# Analytic band velocity from a Wannier Hamiltonian

## 1. Premises and conventions

- Lattice vectors are $\mathbf R$. The crystal has $N$ cells and periodic boundary conditions.
- The Wannier functions $|\mathbf R j\rangle$, $j=1,\dots,M$, are orthonormal.
- The one-electron Hamiltonian $\hat H$ is Hermitian, commutes with lattice translations, and maps the span of these functions into itself.
- The hopping matrices are $H_{ij}(\mathbf R)=\langle \mathbf 0 i|\hat H|\mathbf R j\rangle$. They vanish outside a finite range, and the crystal is larger than that range.
- Bloch phases are $e^{+i\mathbf k\cdot\mathbf R}$, with the cell vector $\mathbf R$ and not the orbital position.
- $n,m$ label bands, $\alpha=x,y,z$ labels components, and $\mathbf e$ is a real unit vector. $\nabla$ and $\partial_\alpha$ act on $\mathbf k$.
- Where a band energy $E_n(\mathbf k)$ is differentiable, its velocity is $\mathbf v_n=\nabla E_n/\hbar$.

**Claim.** With $H(\mathbf k)U(\mathbf k)=U(\mathbf k)\,\mathrm{diag}(E_1,\dots,E_M)$ and $U$ unitary, a nondegenerate band has

$$\hbar v_{n\alpha}=\left[U^\dagger(\partial_\alpha H)U\right]_{nn},\qquad \partial_\alpha H=\sum_{\mathbf R} iR_\alpha e^{i\mathbf k\cdot\mathbf R}H(\mathbf R).$$

At a $D$-fold degeneracy, let $U_D$ hold $D$ orthonormal eigenvectors of the degenerate level. The energy slopes along $\mathbf e$ are the eigenvalues of the $D\times D$ matrix $U_D^\dagger(\mathbf e\cdot\nabla H)U_D$.

## 2. The Bloch matrix

Define

$$|\mathbf k j\rangle=N^{-1/2}\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}|\mathbf R j\rangle .$$

Translation symmetry gives $\langle\mathbf R' i|\hat H|\mathbf R'+\mathbf R\,j\rangle=H_{ij}(\mathbf R)$. Hence, for allowed $\mathbf k,\mathbf k'$,

$$\langle\mathbf k i|\hat H|\mathbf k' j\rangle=\frac1N\sum_{\mathbf R'}e^{i(\mathbf k'-\mathbf k)\cdot\mathbf R'}\sum_{\mathbf R}e^{i\mathbf k'\cdot\mathbf R}H_{ij}(\mathbf R)=\delta_{\mathbf k\mathbf k'}H_{ij}(\mathbf k),$$

$$H(\mathbf k)=\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}H(\mathbf R).$$

So $\hat H$ splits into $M\times M$ blocks, whose eigenvalues are the band energies. The last formula extends $H(\mathbf k)$ to all real $\mathbf k$.

**Hermiticity.** Translation by $\mathbf R$ followed by complex conjugation gives

$$H_{ij}(-\mathbf R)=\langle\mathbf R i|\hat H|\mathbf 0 j\rangle=H_{ji}(\mathbf R)^*,\qquad H(-\mathbf R)=H(\mathbf R)^\dagger .$$

The terms $\mathbf R$ and $-\mathbf R$ are therefore adjoints of each other, and $H(\mathbf k)$ is Hermitian.

**Derivative.** The sum is finite, so it may be differentiated term by term. Each phase yields a factor $iR_\alpha$, which is the formula in the claim. Moreover

$$\left[iR_\alpha e^{i\mathbf k\cdot\mathbf R}H(\mathbf R)\right]^\dagger=i(-R_\alpha)e^{-i\mathbf k\cdot\mathbf R}H(-\mathbf R),$$

which is the term of $-\mathbf R$. So $\partial_\alpha H$ is Hermitian as well.

## 3. Slopes along a line

Fix $\mathbf k_0$ and $\mathbf e$. Put $K(s)=H(\mathbf k_0+s\mathbf e)$ with $s\ge0$, and order its eigenvalues as $E_1(s)\le\dots\le E_M(s)$. Weyl's inequality for Hermitian matrices,

$$|E_m(s)-E_m(0)|\le\|K(s)-K(0)\|,$$

makes each ordered eigenvalue continuous at $s=0$.

Let $E_0$ be an eigenvalue of $K(0)$ with multiplicity $D$. Let $m$ run over the $D$ positions it occupies in the ordered list. Define

$$A=U_D^\dagger(\mathbf e\cdot\nabla H)U_D\quad\text{at }\mathbf k_0 .$$

**Step 1: project.** Take orthonormal eigenvectors $u_m(s)$ of $K(s)$. Multiply $K(s)u_m=E_m(s)u_m$ from the left by $U_D^\dagger$, and subtract $U_D^\dagger K(0)u_m=E_0U_D^\dagger u_m$. For $s>0$,

$$U_D^\dagger\,\frac{K(s)-K(0)}{s}\,u_m(s)=\frac{E_m(s)-E_0}{s}\,U_D^\dagger u_m(s).\qquad(1)$$

No derivative of an eigenvector appears.

**Step 2: pass to a limit.** Take any sequence $s\to0^+$. Unit vectors in $\mathbb C^M$ form a compact set, so a subsequence has $u_m(s)\to w_m$ for all $D$ values of $m$. The $w_m$ are orthonormal. Continuity gives $K(0)w_m=E_0w_m$, so $w_m=U_Dc_m$ with orthonormal $c_m\in\mathbb C^D$.

**Step 3: read off the slope.** On this subsequence the left side of (1) tends to $Ac_m$, and $U_D^\dagger u_m(s)\to c_m$, which has norm 1. Taking the inner product of (1) with $U_D^\dagger u_m(s)$ shows that the quotient converges:

$$\frac{E_m(s)-E_0}{s}\to\lambda_m=c_m^\dagger Ac_m,\qquad Ac_m=\lambda_mc_m .$$

**Step 4: remove the subsequence.** The $D$ orthonormal vectors $c_m$ span $\mathbb C^D$. So the $\lambda_m$ are all eigenvalues of $A$, with multiplicity. The energies are ordered and $s>0$, so the $\lambda_m$ are in ascending order. Every sequence thus has a subsequence with the same limit, and the full limit exists:

$$E_m(s)=E_0+s\lambda_m+o(s),\qquad s\to0^+.$$

**Opposite side.** Replacing $\mathbf e$ by $-\mathbf e$ replaces $A$ by $-A$. The energies at $\mathbf k_0-|s|\mathbf e$ are $E_0-|s|\lambda+o(s)$ for the same set of $\lambda$. The set of slopes agrees on both sides, while the energy order of the branches is reversed. This proves the degenerate part of the claim.

## 4. The nondegenerate band

For $D=1$, $U_D$ is the column $u_n$ of $U$, and $A$ is a number. Both one-sided slopes equal it:

$$\mathbf e\cdot\nabla E_n=u_n^\dagger(\mathbf e\cdot\nabla H)u_n .$$

The energy is a simple root of $\det[E-H(\mathbf k)]$, whose derivative with respect to $E$ is then nonzero. The implicit function theorem makes $E_n(\mathbf k)$ differentiable near $\mathbf k_0$. Choosing $\mathbf e$ along axis $\alpha$ gives

$$\hbar v_{n\alpha}=u_n^\dagger(\partial_\alpha H)u_n=\left[U^\dagger(\partial_\alpha H)U\right]_{nn}.$$

A phase change $u_n\to e^{i\varphi}u_n$ cancels.

## 5. Freedom of basis and phase

**Degenerate basis.** Another orthonormal basis is $U_DV$ with $V$ unitary. Then $A\to V^\dagger AV$. The eigenvalues stay the same, while the diagonal elements can change. The slopes therefore require diagonalising $A$.

**Orbital positions.** Let $\tau_{j\alpha}$ be the position of orbital $j$ in its cell, $\tau_\alpha=\mathrm{diag}(\tau_{j\alpha})$, and $\Theta=\mathrm{diag}(e^{i\mathbf k\cdot\boldsymbol\tau_j})$. Phases that include the positions give $\tilde H=\Theta^\dagger H\Theta$ and $\tilde U=\Theta^\dagger U$. With $\partial_\alpha\Theta=i\tau_\alpha\Theta$,

$$\partial_\alpha\tilde H=\Theta^\dagger\left(\partial_\alpha H+i[H,\tau_\alpha]\right)\Theta,$$

$$\left[\tilde U^\dagger(\partial_\alpha\tilde H)\tilde U\right]_{nm}=\left[U^\dagger(\partial_\alpha H)U\right]_{nm}+i(E_n-E_m)\left[U^\dagger\tau_\alpha U\right]_{nm}.$$

The extra term vanishes for $E_n=E_m$. Diagonal elements and degenerate blocks are the same in both conventions.

**A crossing without a velocity vector.** Take a square lattice of constant $b$ and

$$H=\gamma(\sigma_x\sin k_xb+\sigma_y\sin k_yb),\qquad\gamma>0,$$

with Pauli matrices $\sigma_x,\sigma_y$. At $\mathbf k=0$ both energies are zero, and $A=\gamma b(e_x\sigma_x+e_y\sigma_y)$ in the orbital basis. Since $A^2=\gamma^2b^2$ and $\mathrm{tr}A=0$, the slopes are $\pm\gamma b$ for every in-plane $\mathbf e$. The upper slope is $+\gamma b$ along both $\mathbf e$ and $-\mathbf e$, so it is not of the form $\mathbf e\cdot\mathbf g$ with a fixed vector $\mathbf g$.

## 6. An fcc s band

Consider a model fcc metal with lattice constant $a$ and one s-like Wannier function per site. The on-site energy is the zero of energy. The hopping is $-t_1$ to the twelve neighbours of type $(a/2)(\pm1,\pm1,0)$ and $-t_2$ to the six of type $a(\pm1,0,0)$. With $x=k_xa/2$, $y=k_ya/2$, $z=k_za/2$, the phases combine into

$$E=-4t_1F_1-2t_2F_2,$$

$$F_1=\cos x\cos y+\cos y\cos z+\cos z\cos x,\qquad F_2=\cos2x+\cos2y+\cos2z .$$

Here $M=1$ and $U=1$. The claim gives

$$g_x\equiv\hbar v_x=2at_1\sin x(\cos y+\cos z)+2at_2\sin2x,$$

and $g_y,g_z$ follow by permuting $x,y,z$.

**Fit to a Fermi surface.** Two points $A,B$ on the surface satisfy $E(A)=E(B)=E_F$. Solving for $r=t_2/t_1$,

$$r=\frac{2[F_1(B)-F_1(A)]}{F_2(A)-F_2(B)},\qquad w\equiv\frac{E_F}{t_1}=-4F_1(A)-2rF_2(A).$$

Multiplying $t_1$, $t_2$ and $E_F$ by a common positive factor leaves the surface unchanged but multiplies the velocity by that factor. The surface alone therefore does not fix the velocity, and $t_1$ must be supplied.

Choose $A$ at distance $\kappa_A(2\pi/a)$ from the zone centre along $[100]$. Choose $B$ at distance $\kappa_B(2\pi/a)$ from $L=(\pi/a)(1,1,1)$ along $[1\bar10]$. With $\delta=\pi\kappa_B/\sqrt2$, point $B$ has $x=\pi/2+\delta$, $y=\pi/2-\delta$, $z=\pi/2$. Hence

$$F_1(A)=1+2\cos\pi\kappa_A,\quad F_2(A)=2+\cos2\pi\kappa_A,$$

$$F_1(B)=-\sin^2\delta,\quad F_2(B)=-1-2\cos2\delta .$$

## 7. The same band in a four-site cell

Describe the same crystal by its cubic cell, with sites 0 to 3 at $(0,0,0)$, $(a/2)(0,1,1)$, $(a/2)(1,0,1)$ and $(a/2)(1,1,0)$. Now $\mathbf R$ runs over simple cubic vectors and $M=4$. With $f_\alpha=e^{-ik_\alpha a}$, the diagonal elements are $-2t_2F_2$, and

$$H_{01}=-t_1(1+f_y)(1+f_z),\quad H_{02}=-t_1(1+f_x)(1+f_z),\quad H_{03}=-t_1(1+f_x)(1+f_y),$$

$$H_{12}=-t_1(1+f_x)(1+f_y^*),\quad H_{13}=-t_1(1+f_x)(1+f_z^*),\quad H_{23}=-t_1(1+f_y)(1+f_z^*).$$

**Degenerate pair.** On the plane $k_x=\pi/a$, $f_x=-1$. Elements 02, 03, 12 and 13 vanish, and sites $\{0,1\}$ decouple from $\{2,3\}$. The orthonormal vectors

$$p=\tfrac1{\sqrt2}(1,e^{i(y+z)},0,0)^T,\qquad q=\tfrac1{\sqrt2}(0,0,ie^{iz},ie^{iy})^T$$

both have energy $-2t_2F_2-4t_1\cos y\cos z$, which is the fcc energy at $x=\pi/2$. The other two levels have $+4t_1\cos y\cos z$ in place of the last term. For $\cos y\cos z\neq0$ the level thus has $D=2$.

**Derivative along $x$.** Here $\partial_xf_x=-iaf_x=ia$. The terms of $p^\dagger(\partial_xH)q$ from elements 02, 03, 12 and 13 are, before the common factor $1/2$, $2at_1\cos z$, $2at_1\cos y$, $2at_1\cos y$ and $2at_1\cos z$. Their sum, halved, is $2at_1(\cos y+\cos z)=g_x$. The diagonal elements in $p,q$ vanish, because $\sin2x=0$ and $H_{01},H_{23}$ do not depend on $k_x$.

**Derivative along $y$.** Elements 03 and 12 keep the factor $1+f_x=0$, so the off-diagonal part vanishes. Elements 01 and 23 each contribute $2at_1\sin y\cos z$ to their diagonal element, and $-2t_2F_2$ contributes $2at_2\sin2y$. Both diagonal elements equal $g_y$ at $x=\pi/2$.

For $e_z=0$ the block is

$$A=\begin{pmatrix}e_yg_y&e_xg_x\\e_xg_x&e_yg_y\end{pmatrix},\qquad\lambda_\pm=e_yg_y\pm e_xg_x .$$

$\lambda_+$ is the slope of the fcc band at $\mathbf k$. $\lambda_-$ is its slope at $\mathbf k+(2\pi/a)(1,0,0)$, where $x\to x+\pi$ reverses $g_x$ and leaves $g_y$ unchanged because $\cos x=0$.

## 8. Numerical illustration

All parameters are assumed values of the model metal: $\kappa_A=$ 0.82, $\kappa_B=$ 0.15, $a=$ 0.36 nm and $t_1=$ 0.6 eV.

**Fit.** The two surface points give $r=$ 0.233, so $t_2=$ 0.140 eV and $E_F=$ 0.975 eV above the on-site energy.

**Fermi point.** Take $k_x=\pi/a$, $k_z=0$ and $c=\cos y$. Then $F_1=c$ and $F_2=2c^2-1$, so $E=E_F$ becomes

$$4rc^2+4c+w-2r=0,\qquad c=\frac{-1+\sqrt{1-r(w-2r)}}{2r}.$$

This root is $c=$ −0.313, and $k_y=$ 0.601 $(2\pi/a)$. As $c\ne0$, the four-site level is twofold degenerate.

**Velocity from the one-site cell.**

$$v_x=\frac{2at_1(1+c)}{\hbar},\qquad v_y=\frac{2at_1(\sin y+r\sin2y)}{\hbar},\qquad v_z=0 .$$

The values are $v_x=$ 4.51 × 10⁵ m/s and $v_y=$ 5.33 × 10⁵ m/s.

**Slopes from the four-site cell.** For $\mathbf e=(1,1,0)/\sqrt2$:

| Quantity | Value (m/s) |
|---|---|
| each diagonal element of $A/\hbar$ in the basis $p,q$ | 3.77 × 10⁵ |
| $\lambda_+/\hbar=(v_y+v_x)/\sqrt2$ | 6.96 × 10⁵ |
| $\lambda_-/\hbar=(v_y-v_x)/\sqrt2$ | 5.77 × 10⁴ |

The larger eigenvalue reproduces $\mathbf e\cdot\mathbf v$ of the one-site description. The diagonal elements in the basis $p,q$ give neither slope.

The energy $E$ of the two branches that meet at the Fermi point is plotted against the distance from that point along $\mathbf e=(1,1,0)/\sqrt2$, with $k_z=0$, $t_1=$ 0.6 eV and $r=$ 0.233 held fixed. The straight lines with slopes $\lambda_+$ and $\lambda_-$ are tangent to the two branches at the crossing. The branches exchange their energy order there, while each keeps its own slope.

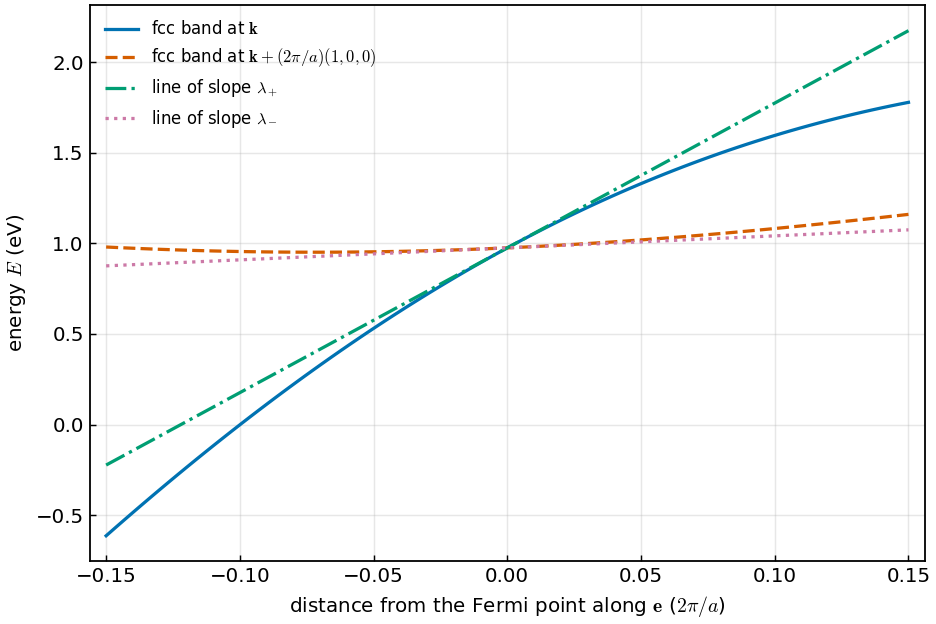

